# Crossover fields of competing E and 1/E breakdown channels

## Problem and conventions

A gate oxide is held at a constant temperature $T$ in a uniform, constant field of magnitude $E>0$. Two independent channels can break it down. Acting alone, the E channel gives the lifetime $t_E$ and the 1/E channel gives the lifetime $t_I$, where

$$\ln\frac{t_E}{t_0}=a-\gamma E,\qquad \ln\frac{t_I}{t_0}=b+\frac{G}{E}. \tag{1}$$

Logarithms are natural and $t_0=1$ s. The constants $a$ and $b$ are real numbers, $\gamma>0$ is an inverse field and $G>0$ is a field. None of the four depends on $E$. We write

$$\Delta=a-b .$$

A change of $t_0$ shifts $a$ and $b$ equally and leaves $\Delta$ unchanged.

The fields at which the lifetimes cross, and the range in which each channel dominates, are to be found (a) from added damage rates and (b) from the probability of failing first. Part (c) states the assumptions of each route. Part (d) evaluates the result for a model SiO₂ layer of thickness 9 nm at 200 °C.

**Answer.** For $\Delta>2\sqrt{\gamma G}$ the lifetimes cross at the two positive fields

$$\boxed{E_\pm=\frac{(a-b)\pm\sqrt{(a-b)^2-4\gamma G}}{2\gamma}} \tag{2}$$

The 1/E channel dominates for $E_-<E<E_+$. The E channel dominates below $E_-$ and above $E_+$. For $\Delta\le 2\sqrt{\gamma G}$ there is no positive field at which the 1/E channel dominates.

## (a) Route A: added damage rates and a factorised quadratic

### A1. Combined lifetime

Let $n$ be the defect density divided by the density at which breakdown occurs. The stress starts at $n=0$, and the oxide fails at $n=1$. Each channel is taken to generate defects at a constant rate. Since a channel acting alone reaches $n=1$ at its own lifetime, the two rates are $1/t_E$ and $1/t_I$.

In this route, independence means that neither rate is changed by the other channel or by the defects already present. The rates then add:

$$\frac{dn}{dt}=\frac1{t_E}+\frac1{t_I},\qquad n(t)=\left(\frac1{t_E}+\frac1{t_I}\right)t .$$

Setting $n=1$ gives the combined lifetime

$$t_A=\frac{t_E\,t_I}{t_E+t_I}. \tag{3}$$

### A2. Criterion of dominance

By the time of breakdown the 1/E channel has supplied the share

$$f_I=\frac{t_A}{t_I}=\frac{t_E}{t_E+t_I} \tag{4}$$

of the defects. A channel is called dominant here when it supplies more than half of them. By (4), $f_I>1/2$ is equivalent to $t_I<t_E$, so the dominant channel is the one with the shorter lifetime.

### A3. Reduction to a polynomial

Subtract the second law in (1) from the first:

$$D(E)\equiv\ln\frac{t_E}{t_I}=\Delta-\gamma E-\frac GE=-\frac{Q(E)}{E}, \tag{5}$$

where

$$Q(E)=\gamma E^2-\Delta\,E+G .$$

Because $E>0$, the functions $D$ and $Q$ have opposite signs and the same zeros. The lifetimes cross where $Q=0$, and the 1/E channel dominates where $Q<0$.

### A4. Roots

Completing the square gives

$$Q(E)=\gamma\left(E-\frac{\Delta}{2\gamma}\right)^2-\frac{\Delta^2-4\gamma G}{4\gamma}. \tag{6}$$

For $\Delta^2\ge4\gamma G$ define $W=\sqrt{\Delta^2-4\gamma G}$. The condition $Q=0$ becomes

$$\left(E-\frac{\Delta}{2\gamma}\right)^2=\frac{W^2}{4\gamma^2},\qquad\text{so}\qquad E_\pm=\frac{\Delta\pm W}{2\gamma},$$

which is (2). The sum and the product of the roots are

$$E_++E_-=\frac{\Delta}{\gamma},\qquad E_+E_-=\frac{\Delta^2-W^2}{4\gamma^2}=\frac G\gamma . \tag{7}$$

### A5. Which roots are fields

The product in (7) is positive, so two real roots have the same sign. The sum shows that this sign is the sign of $\Delta$. Four cases exhaust the possibilities.

1. For $\Delta>2\sqrt{\gamma G}$ the roots are real, distinct and positive.
2. For $\Delta=2\sqrt{\gamma G}$ there is a double root at $\sqrt{G/\gamma}$. By (6), $Q>0$ at every other field, so the lifetimes touch without changing order.
3. For $|\Delta|<2\sqrt{\gamma G}$ the right side of (6) is a square term plus a positive constant. There is no real root, and $Q>0$.
4. For $\Delta\le-2\sqrt{\gamma G}$ the roots are real and negative. All three terms of $Q$ are positive for $E>0$, so again $Q>0$.

Case 4 shows that a positive discriminant does not suffice for a crossing at a positive field. In cases 3 and 4 the E channel dominates at every positive field.

### A6. Sign between the roots

In case 1 the polynomial factorises as

$$Q(E)=\gamma\,(E-E_-)(E-E_+), \tag{8}$$

and its sign follows from the signs of the two brackets.

| Range | $E-E_-$ | $E-E_+$ | $Q$ | Shorter lifetime |
|---|---|---|---|---|
| $0<E<E_-$ | negative | negative | positive | $t_E$ |
| $E_-<E<E_+$ | positive | negative | negative | $t_I$ |
| $E>E_+$ | positive | positive | positive | $t_E$ |

The 1/E channel therefore dominates between the roots and nowhere else. This completes the first derivation.

## (b) Route B: probability of failing first on a logarithmic field axis

This route starts again from (1) and uses no result of part (a).

### B1. Two random failure times

Give each channel its own random failure time, $X_E$ or $X_I$. The two times are statistically independent and have Weibull distributions with a common shape parameter $\beta>0$ that does not depend on the field. Their survival probabilities are

$$S_E(t)=\exp\left[-\left(\frac{t}{t_E}\right)^\beta\right],\qquad S_I(t)=\exp\left[-\left(\frac{t}{t_I}\right)^\beta\right].$$

The lifetimes in (1) are now characteristic times, at which the survival probability of the single channel has fallen to $\exp(-1)$.

The oxide fails at the earlier of $X_E$ and $X_I$. It survives to the time $t$ if both channels do, and by independence this has the probability

$$S_E(t)\,S_I(t)=\exp\left[-\left(\frac{t}{t_B}\right)^\beta\right],\qquad t_B=\left(t_E^{-\beta}+t_I^{-\beta}\right)^{-1/\beta}. \tag{9}$$

The combined distribution is thus a Weibull distribution with the same shape and the characteristic time $t_B$.

### B2. Probability that the 1/E channel fails first

The 1/E channel causes the failure in the interval from $t$ to $t+dt$ if $X_I$ lies in that interval and $X_E>t$. Integration over all failure times gives

$$P_I=\int_0^\infty\left(-\frac{dS_I}{dt}\right)S_E\,dt=\int_0^\infty\frac{\beta t^{\beta-1}}{t_I^{\beta}}\exp\left[-\left(\frac{t}{t_B}\right)^\beta\right]dt .$$

With $v=t^\beta$ and $dv=\beta t^{\beta-1}dt$ the integrand becomes a simple exponential:

$$P_I=t_I^{-\beta}\int_0^\infty \exp\left(-\frac{v}{t_B^{\beta}}\right)dv=\left(\frac{t_B}{t_I}\right)^\beta=\frac{t_E^\beta}{t_E^\beta+t_I^\beta}. \tag{10}$$

A channel is called dominant here when it causes more than half of the failures in a population of identical oxides. The logarithm of the odds for the 1/E channel is

$$\Lambda=\ln\frac{P_I}{1-P_I}=\beta\ln\frac{t_E}{t_I}=\beta\left(\Delta-\gamma E-\frac GE\right). \tag{11}$$

The 1/E channel dominates where $\Lambda>0$. At $\Lambda=0$ the two causes are equally probable and $t_E=t_I$.

### B3. A symmetric variable

The terms $\gamma E$ and $G/E$ are equal at one positive field $E_*$. Measure the field logarithmically from it:

$$E=E_*e^{u},\qquad E_*=\sqrt{\frac G\gamma},\qquad M=2\sqrt{\gamma G}.$$

As $u$ runs over the real axis, $E$ increases through every positive value once. The two terms become

$$\gamma E=\frac M2\,e^{u},\qquad \frac GE=\frac M2\,e^{-u},$$

so that

$$\Lambda(u)=\beta\,(\Delta-M\cosh u). \tag{12}$$

### B4. Number of crossings

The derivative $d\Lambda/du=-\beta M\sinh u$ is positive for $u<0$ and negative for $u>0$. Hence $\Lambda$ rises strictly to a single maximum at $u=0$ and falls strictly after it. The maximum is

$$\Lambda_{\max}=\beta\,(\Delta-M),$$

and $\Lambda\to-\infty$ for $u\to\pm\infty$.

If $\Delta<M$, the maximum is negative and the E channel dominates at every field. If $\Delta=M$, the causes are equally probable at $E_*$ and the E channel dominates at every other field.

If $\Delta>M$, the continuous function $\Lambda$ is positive at $u=0$ and negative far out on both sides. The intermediate value theorem gives a zero on each side, and strict monotonicity excludes any further zero. Since $\Lambda$ is even, the zeros lie at $u=\pm u_0$, where

$$\cosh u_0=\frac{\Delta}{M},\qquad u_0>0. \tag{13}$$

Thus $\Lambda>0$ for $|u|<u_0$ and $\Lambda<0$ for $|u|>u_0$. The 1/E channel dominates in one bounded interval, which is centred on $E_*$ on a logarithmic field axis.

### B5. Return to the field

The ends of the interval are

$$E_\pm=E_*e^{\pm u_0}=E_*\,(\cosh u_0\pm\sinh u_0). \tag{14}$$

For $u_0>0$, the identity $\cosh^2u_0-\sinh^2u_0=1$ and (13) give $\sinh u_0=\sqrt{\Delta^2-M^2}/M$. With $E_*/M=1/(2\gamma)$ and $M^2=4\gamma G$,

$$E_\pm=\frac{E_*}{M}\left(\Delta\pm\sqrt{\Delta^2-M^2}\right)=\frac{\Delta\pm\sqrt{\Delta^2-4\gamma G}}{2\gamma}.$$

This is (2), with the same condition $\Delta>2\sqrt{\gamma G}$ and the same range of dominance. The shape parameter has cancelled. This completes the second derivation.

The maximum found in step B4 also fixes how strongly the 1/E channel can dominate. At $E=E_*$,

$$\left(\frac{t_E}{t_I}\right)_{\max}=e^{\Delta-M},\qquad P_{I,\max}=\frac{1}{1+e^{-\beta(\Delta-M)}}. \tag{15}$$

## (c) What each route assumes

### Premises of both routes

- The field is uniform, and the field and temperature are constant during the stress. Each channel therefore has one lifetime for the whole stress.
- The laws (1) hold with field-independent $a$, $b$, $\gamma$ and $G$. If they are adopted on a limited range of fields, the conclusions apply within that range. A range that contains $E_-$ and ends below $E_+$ then contains a single crossover.
- Both $\gamma$ and $G$ are positive. Route A uses this for the product of the roots and the sign of (8). Route B uses it to define $E_*$ and $M$ and to obtain a maximum of $\Lambda$.
- Each channel keeps its own law in the presence of the other.

### Premises of route A

Both channels feed one pool of defects, and a defect counts equally towards breakdown whichever channel made it. The damage grows linearly in time, and failure occurs at one common threshold. Dominance refers to the share of the defects within one oxide.

No distribution of failure times enters. Scatter can be added by making the survival probability $\exp(-n^\beta)$ a function of the pooled damage. Since $n=t/t_A$, the characteristic time is then $t_A$ for every $\beta$, and steps A2 to A6 are unchanged.

The algebra rests on the powers $E$ and $1/E$ in (1), which make $E\,D(E)$ a quadratic polynomial.

### Premises of route B

Each channel completes a breakdown by itself, so the defects of one do not help the other. The two failure times are statistically independent and have a common Weibull shape. Dominance refers to the share of the failures in a population.

The count of crossings uses continuity, a single maximum with strictly monotonic sides, and the limits at the two ends. The closed form uses, in addition, the hyperbolic cosine in (12).

The common shape cannot be dropped. Take $t_E=t_I$, with shape 1 for the E channel and shape 2 for the 1/E channel. With $x=t/t_I$, integration by parts and completion of the square in the exponent give

$$P_I=\int_0^\infty 2x\,e^{-x^2}e^{-x}\,dx=1-\int_0^\infty e^{-x^2-x}\,dx=1-\frac{\sqrt\pi}{2}\,e^{1/4}\operatorname{erfc}\frac12 .$$

The value is 0.454, which is below one half although the characteristic times are equal. With unequal shapes, (2) still locates equal characteristic times, but these need not mark equally probable causes.

### Where the routes agree and differ

Both criteria of dominance reduce to $t_I<t_E$, so both routes give the same crossover fields. For $\beta=1$, (9) reduces to (3) and (10) reduces to (4). For other shapes the combined lifetimes differ. At either crossover,

$$t_A=\frac{t_E}{2},\qquad t_B=2^{-1/\beta}\,t_E,\qquad \frac{t_B}{t_A}=2^{\,1-1/\beta}.$$

For $\beta>1$, pooled defects thus give a shorter life at a crossover than separate failure paths do.

## (d) A model SiO₂ layer of 9 nm at 200 °C

### Model and assumed parameters

Let the E channel be thermal bond breaking over a barrier $U_0$ that the field lowers by $pE$, where $p$ is an effective dipole moment. Let the 1/E channel be independent of temperature:

$$t_E=\tau_E\exp\left(\frac{U_0-pE}{k_BT}\right),\qquad t_I=\tau_I\exp\left(\frac GE\right). \tag{16}$$

Here $k_B$ is Boltzmann's constant. Comparison with (1) gives

$$a=\ln\frac{\tau_E}{t_0}+\frac{U_0}{k_BT},\qquad \gamma=\frac{p}{k_BT},\qquad b=\ln\frac{\tau_I}{t_0}.$$

The following parameters are assumed and independent of temperature, and all results below belong to this model.

- The barrier is $U_0$ = 2 eV.
- The moment $p$ is the elementary charge times 1.3 nm.
- The prefactors are $\tau_E$ = 10⁻⁵ s and $\tau_I$ = 10⁻¹¹ s.
- The field constant is $G$ = 300 MV/cm.
- The Weibull shape for route B is $\beta$ = 2.

The model is restricted to a positive barrier, that is, to fields below $U_0/p$ = 15.4 MV/cm. The voltage across an oxide of thickness $d$ is $V=Ed$. A second temperature, 125 °C, serves for comparison.

### Crossover fields

| Quantity | 200 °C | 125 °C |
|---|---|---|
| $T$ (K) | 473.15 | 398.15 |
| $\gamma$ (cm/MV) | 3.188 | 3.789 |
| $a$ | 37.54 | 46.78 |
| $b$ | -25.33 | -25.33 |
| $\Delta$ | 62.87 | 72.11 |
| $M=2\sqrt{\gamma G}$ | 61.86 | 67.43 |
| $W$ | 11.24 | 25.55 |
| $E_-$ (MV/cm) | 8.10 | 6.14 |
| $E_+$ (MV/cm) | 11.62 | 12.89 |
| $V_-=E_-d$ (V) | 7.29 | 5.53 |
| $V_+=E_+d$ (V) | 10.46 | 11.60 |

At both temperatures $\Delta>M$, and both roots lie below $U_0/p$. The tabulated fields follow from route A as $(\Delta\pm W)/(2\gamma)$.

At 200 °C route B gives $E_*$ = 9.70 MV/cm and $u_0$ = 0.1807. Equation (14) then yields 8.10 MV/cm and 11.62 MV/cm, in agreement with route A.

### Lifetimes and shares at 200 °C

The next table evaluates (16), (3), (4) and (10) below, inside and above the interval, and at its ends.

| $E$ (MV/cm) | $t_E$ (s) | $t_I$ (s) | $t_A$ (s) | $f_I$ | $P_I$ |
|---|---|---|---|---|---|
| 5 | 2.40 × 10⁹ | 1.14 × 10¹⁵ | 2.40 × 10⁹ | 2.10 × 10⁻⁶ | 4.40 × 10⁻¹² |
| $E_-$ = 8.10 | 1.24 × 10⁵ | 1.24 × 10⁵ | 6.18 × 10⁴ | 1/2 | 1/2 |
| $E_*$ = 9.70 | 744 | 270 | 198 | 0.734 | 0.883 |
| $E_+$ = 11.62 | 1.63 | 1.63 | 0.814 | 1/2 | 1/2 |
| 13 | 0.0200 | 0.105 | 0.0168 | 0.160 | 0.0350 |

By (3), a projection with the 1/E law alone exceeds the combined lifetime by the factor $t_I/t_A=1+t_I/t_E$. At 5 MV/cm, or 4.5 V across the oxide, this factor is 4.77 × 10⁵. A projection with the E law alone exceeds it by the factor $1+t_E/t_I$. By (15), that factor is at most $1+e^{\Delta-M}$ = 3.75 at this temperature.

### Effect of faster bond breaking

At fixed field, (5) and (16) give

$$\frac{\partial D}{\partial T}=-\frac{U_0-pE}{k_BT^2}, \tag{17}$$

which is negative throughout the range of the model. Heating therefore favours the E channel at every field in that range. At 5 MV/cm, bond breaking is 511 times faster at 200 °C than at 125 °C.

From (5) and (8), with $\gamma(E_+-E_-)=W$, the slopes at the roots are $\partial D/\partial E=\mp W/E_\pm$. Differentiating the condition $D(E_\pm,T)=0$ with respect to $T$ then gives

$$\frac{dE_\pm}{dT}=-\frac{\partial D/\partial T}{\partial D/\partial E}=\mp\frac{E_\pm\,(U_0-pE_\pm)}{k_BT^2\,W}. \tag{18}$$

The lower crossover rises and the upper one falls, so the interval narrows on heating. At 200 °C the two rates are 0.0354 MV/(cm K) and −0.0262 MV/(cm K).

The interval closes when $\Delta=M$. Introduce the pure numbers

$$z=\sqrt{\frac{U_0}{k_BT}},\qquad q=\frac{pG}{U_0},\qquad L=\ln\frac{\tau_E}{\tau_I}.$$

Then $\Delta=L+z^2$ and $M=2z\sqrt q$, and the closing condition is $z^2-2z\sqrt q+L=0$. Here $q$ = 19.5 exceeds $L$ = 13.8, so the solutions $z=\sqrt q\pm\sqrt{q-L}$ are real.

At closure the double root lies at $E_*$, where $pE_*/U_0=\sqrt q/z$. A positive barrier requires $z>\sqrt q$, which selects the upper sign. The closing temperature is therefore

$$T_c=\frac{U_0}{k_B\left(\sqrt q+\sqrt{q-L}\right)^2}. \tag{19}$$

Its value is 502 K, or 229 °C, and the two crossovers merge at 9.99 MV/cm. At $T_c$ we have $D\le0$ at every field, so by (17) $D<0$ at any higher temperature throughout the range of the model. Above $T_c$, thermal bond breaking dominates that whole range. At 200 °C, which is below $T_c$, it dominates the range except for the oxide voltages from 7.29 V to 10.46 V, between which the 1/E channel is the faster one.

The plot below shows $D=\ln(t_E/t_I)$ against the field at 125 °C, at 200 °C and at $T_c$, with the assumed parameters of (16) held fixed. The 1/E channel dominates where a curve lies above zero, which at 200 °C is between the marked fields $E_-$ = 8.10 MV/cm and $E_+$ = 11.62 MV/cm. Heating lowers the curve and narrows this interval, until at $T_c$ the maximum only touches zero at 9.99 MV/cm.

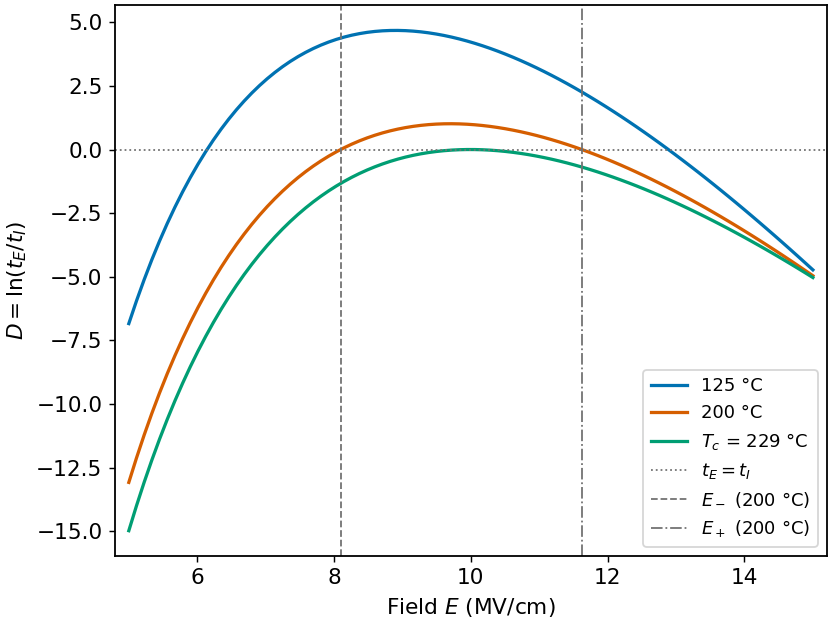

